# Harmonic generation from periodic junctions: limits and scaling

**Student:** Silicon has the diamond structure, space group 227. That group contains inversion, so the bulk electric-dipole $\chi^{(2)}$ is zero. How can a silicon p-i-n guide double a frequency?

**Lecturer:** The junction's static field $F$ breaks the inversion symmetry. Take all fields along one axis, with

$$E=F(z)+\mathrm{Re}\left[a_1e^{i(\beta_1z-\omega t)}+a_2e^{i(\beta_2z-2\omega t)}\right],\qquad P_{NL}=\varepsilon_0\chi_3E^3 .$$

The model has a real, frequency-independent $\chi_3$, and both waves fill an area $A$ uniformly. Carriers change neither index nor nonlinearity, and other generated frequencies are dropped. In $E^3$, the product of $F$ and two pump fields gives the polarisation amplitude $\varepsilon_0(3\chi_3F)a_1^2/2$ at $2\omega$. A medium with $P=\varepsilon_0\chi_2E^2$ would give $\varepsilon_0\chi_2a_1^2/2$, so the junction acts as $\chi_2=3\chi_3F$.

**Student:** And the wave it drives?

**Lecturer:** For a slowly varying envelope, the wave equation gives

$$\frac{da_2}{dz}=\frac{i\omega}{2n_2c}\,3\chi_3F(z)\,a_1^2e^{-i\Delta\beta z},\qquad \Delta\beta=\beta_2-2\beta_1=\frac{4\pi(n_2-n_1)}{\lambda},$$

where $\lambda$ is the pump's vacuum wavelength and $n_1,n_2$ are the indices at $\omega$ and $2\omega$.

## What dimensions can tell us

**Student:** Before you solve it, how much follows from units?

**Lecturer:** At low conversion $a_1$ is constant. The equation is linear in $F_0$ and quadratic in $a_1$. Since $\chi_3$ has units m²/V², the amplitude ratio must be

$$\frac{|a_2|}{|a_1|}=\chi_3F_0|a_1|\,\frac{L}{\lambda}\;G(D,\Delta\beta L,\Delta\beta\Lambda,n_1,n_2).$$

Here $\Lambda$ is the junction period and $D$ the fraction of it with the field on. Units don't fix $G$; an integral does.

## The duty fraction

**Lecturer:** Set $\Lambda=2\pi/|\Delta\beta|$ and take $\Delta\beta>0$. The average drive over one period is

$$\frac{3\chi_3F_0}{\Lambda}\int_0^{D\Lambda}e^{-i\Delta\beta z}dz=3\chi_3F_0\,e^{-i\pi D}\frac{\sin\pi D}{\pi}.$$

The effective nonlinearity is its magnitude, $\chi_e=3\chi_3F_0\sin(\pi D)/\pi$.

**Student:** I object. More field should give more harmonic, so why not $D=1$?

**Lecturer:** Over a full period the phase of the drive turns once around the circle, and the contributions cancel. Added head to tail, they trace an arc whose chord is the output. The chord is longest for half a circle, $D=1/2$. The limits are

- $D\ll1$: $\chi_e\simeq3\chi_3F_0D\,(1-\pi^2D^2/6)$;
- $D$ near $1/2$: $\chi_e\simeq(3\chi_3F_0/\pi)\,[1-\pi^2(D-\tfrac12)^2/2]$;
- $1-D\ll1$: $\chi_e\simeq3\chi_3F_0(1-D)$.

The two outer linear laws cross at $D=1/2$.

**Student:** Suppose the off sections keep a residual field $F_r$.

**Lecturer:** A uniform field integrates to zero over a period, so $F_0$ is replaced by the contrast $F_0-F_r$. Reversing the field, $F_r=-F_0$, doubles the amplitude and quadruples the power. From here on $F_r=0$.

## Length: from one section to many

**Student:** You promise power growing as $L^2$. Inside a single junction, though, nothing has been corrected yet.

**Lecturer:** Right, so let's treat that regime separately. For a guide that starts at a field edge and ends within the first on section, the power is proportional to

$$F_0^2\left[\frac{\sin(\Delta\beta L/2)}{\Delta\beta/2}\right]^2\simeq F_0^2L^2\left[1-\frac{(\Delta\beta L)^2}{12}\right].$$

At $D=1/2$ the periodic law has $F_0^2L^2/\pi^2$ instead. The short uniform section therefore gives $\pi^2$ times the power that the periodic law would assign to the same small $L$.

**Student:** Then the periodic guide loses!

**Lecturer:** No. Within the first on section the two guides are identical. A uniform field reaches its largest amplitude at $L=\Lambda/2$, and a periodic one with $D=1/2$ has the same amplitude after one full period. After two periods it has twice that amplitude. At whole numbers of periods, with no loss or depletion, the amplitude is proportional to $L$ and the power to $L^2$. If the guide ends half a period later, at $L=(N+\tfrac12)\Lambda$, the extra on section multiplies the $L^2$ law by $(1+\Lambda/2L)^2$. The leading correction is $\Lambda/L$.

## A wrong period

**Student:** A mask never matches $\Delta\beta$ perfectly. Does the square law survive?

**Lecturer:** Up to a length we can calculate. Let the period be $(1+\epsilon)2\pi/\Delta\beta$ with $|\epsilon|\ll1$, and let $\delta$ be the residual mismatch. Over $N$ periods the accumulated phase is $\delta L=2\pi N\epsilon$. Adding the periods' contributions gives the factor

$$\left[\frac{\sin(\delta L/2)}{\delta L/2}\right]^2\simeq1-\frac{(\delta L)^2}{12}\qquad(|\delta|L\ll1).$$

For $|\delta|L\gg1$ the power oscillates in $L$ below a fixed ceiling, because $L^2$ times this factor never exceeds $4/\delta^2$. I put the crossover at $|\delta|L=\pi$, the first maximum in $L$. That means $|\epsilon|=1/(2N)$, so a longer guide needs a proportionally more accurate period.

## Loss

**Student:** You still have no absorption or scattering.

**Lecturer:** Add power-loss coefficients $\alpha_1$ for the pump and $\alpha_2$ for the harmonic, both small over one period. The drive $a_1^2$ decays as $e^{-\alpha_1z}$, and harmonic amplitude made at $z$ decays by $e^{-\alpha_2(L-z)/2}$. Integration replaces $L$ by

$$L_\alpha=\frac{e^{-\alpha_1L}-e^{-\alpha_2L/2}}{\alpha_2/2-\alpha_1}.$$

For small loss $L_\alpha^2\simeq L^2[1-(\alpha_1+\alpha_2/2)L]$. For large $L$ and $\alpha_1<\alpha_2/2$, the power falls as $e^{-2\alpha_1L}$. Between these regimes, setting the derivative to zero gives the best length

$$L_{\rm pk}=\frac{\ln(\alpha_2/2\alpha_1)}{\alpha_2/2-\alpha_1}.$$

## Stronger static field

**Student:** At least $F_0$ is harmless. Double it and the power quadruples.

**Lecturer:** With the period held fixed, that is the weak-field law. The same $\chi_3$ raises the squared index by $3\chi_3F_0^2$ in each on section. To leading order $\Delta n_j=3\chi_3F_0^2/(2n_j)$, and averaging over the period shifts the mismatch by

$$\delta_F=\frac{6\pi D\chi_3F_0^2}{\lambda}\left(\frac1{n_2}-\frac1{n_1}\right).$$

The power then follows $F_0^2[1-(\delta_FL)^2/12]$, whose relative correction grows as $F_0^4$. For larger fields put $x=|\delta_F|L/2\propto F_0^2$. The power is proportional to $\sin^2x/x$, and its first maximum satisfies $\tan x=2x$, or $x=$ 1.17. Just beyond it, more field gives less harmonic. A period recut for the shifted mismatch restores the $F_0^2$ law at this order.

## Stronger pump

**Student:** Then I'll raise the pump power $P_1$ until everything is converted.

**Lecturer:** Two effects compete. First, depletion. Without loss or detuning, back-conversion acts in antiphase with the pump and leaves its phase fixed. Let $u_j^2$ be the fraction of the power in wave $j$, so $u_1^2+u_2^2=1$. Then

$$\frac{du_2}{dz}=\Gamma(1-u_2^2),\qquad \Gamma=\frac{\pi\chi_ea}{\lambda\sqrt{n_1n_2}},\qquad a^2=\frac{2P_1}{\varepsilon_0n_1cA},$$

where $a$ is the input pump amplitude. The solution is

$$\frac{P_2}{P_1}=\tanh^2(\Gamma L)\simeq(\Gamma L)^2\left[1-\tfrac23(\Gamma L)^2\right].$$

At small $\Gamma L$ the harmonic power goes as $P_1^2L^2$. At large $\Gamma L$ it approaches $P_1$. The crossover is $\Gamma L=1$.

**Student:** And the second effect?

**Lecturer:** The pump's own index change. From $E^3$, the squared index rises by $3\chi_3a^2/4$ for the pump and by twice that for the weak harmonic. The mismatch moves by

$$\delta_P=\frac{3\pi\chi_3a^2}{2\lambda}\left(\frac2{n_2}-\frac1{n_1}\right).$$

**Student:** So which comes first?

**Lecturer:** It depends on length. The detuning marker $|\delta_P|L=\pi$ gives a power $P_K\propto1/L$, and the depletion marker gives $P_d\propto1/L^2$. For $2n_1>n_2$ they coincide at

$$L_\times=\frac{\lambda(2n_1-n_2)}{6\chi_3F_0^2\sin^2\pi D}.$$

As the power is raised in a guide shorter than $L_\times$ with fixed period, detuning arrives first. In a longer guide, depletion does.

## Numbers for a pump at 2300 nm

**Student:** Let's have the actual guide.

**Lecturer:** At 300 K the compiled gap of silicon is 1.12 eV (Wing, 2021). A harmonic photon carries 1.078 eV. Neither it nor a pair of pump photons supplies the gap energy alone.

The rest is a model guide. Its assumed parameters are $n_1=$ 2.5, $n_2=$ 3.1, $\chi_3=$ 2 × 10⁻¹⁹ m²/V², $A=$ 0.3 µm², $F_0=$ 20 V/µm, $\alpha_1=$ 0.5 cm⁻¹ and $\alpha_2=$ 2 cm⁻¹. An assumed intrinsic width of 0.5 µm then needs a potential drop of 10 V. We choose $D=1/2$, 500 periods and a pump of 20 mW.

The period is 1.92 µm, the length 0.958 mm, and $\chi_e$ is 3.82 pm/V. Without loss, $(\Gamma L)^2$ is 6.48 × 10⁻⁵ and the harmonic power is 1.30 µW. With loss it is 1.12 µW.

| Parameter varied | Crossover | Value in the model |
|---|---|---|
| Period error | $1/(2N)$ of the period | 1.92 nm |
| Length, loss | $L_{\rm pk}$ | 13.9 mm |
| Length, static index shift | $\pi/\lvert\delta_F\rvert$ | 124 mm |
| Length, depletion | $1/\Gamma$ | 119 mm |
| Length, pump index shift | $\pi/\lvert\delta_P\rvert$ | 1560 mm |
| Static field, fixed period | $\tan x=2x$ | 196 V/µm |
| Pump power, detuning | $P_K$ | 32.5 W |
| Pump power, depletion | $P_d$ | 309 W |

**Student:** So I can't just build it longer until the pump is used up?

**Lecturer:** Not with these losses. Of the four length limits in the table, $L_{\rm pk}$ is the shortest, so loss ends the square law before depletion can.

The harmonic power with loss stays close to the square law in a short guide, then bends away from it, peaks at $L_{\rm pk}=$ 13.9 mm and falls, while the lossless law keeps rising. Both curves show $P_2$ against guide length at a fixed pump power of 20 mW, with $D=1/2$, $F_0=$ 20 V/µm and the period matched; depletion and index shifts are left out. The lossy curve has $\alpha_1=$ 0.5 cm⁻¹ and $\alpha_2=$ 2 cm⁻¹.

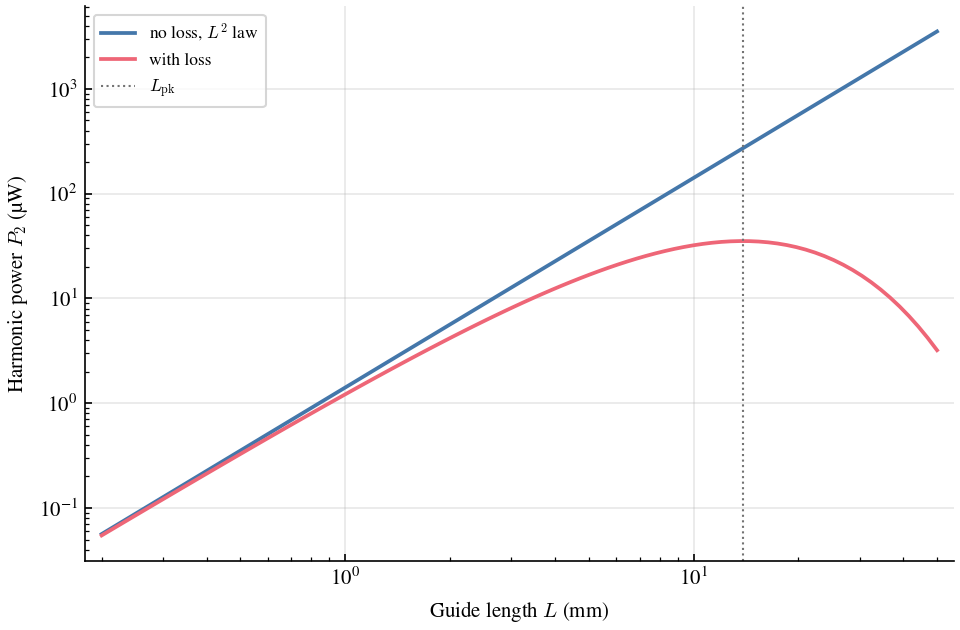

**Student:** Then I keep the length and turn up the pump.

**Lecturer:** In that case compare $L$ with $L_\times$, which is 9.10 mm. Our guide is shorter, so the pump detunes its own harmonic before depletion sets in. You would have to recut the period for the power you intend to use.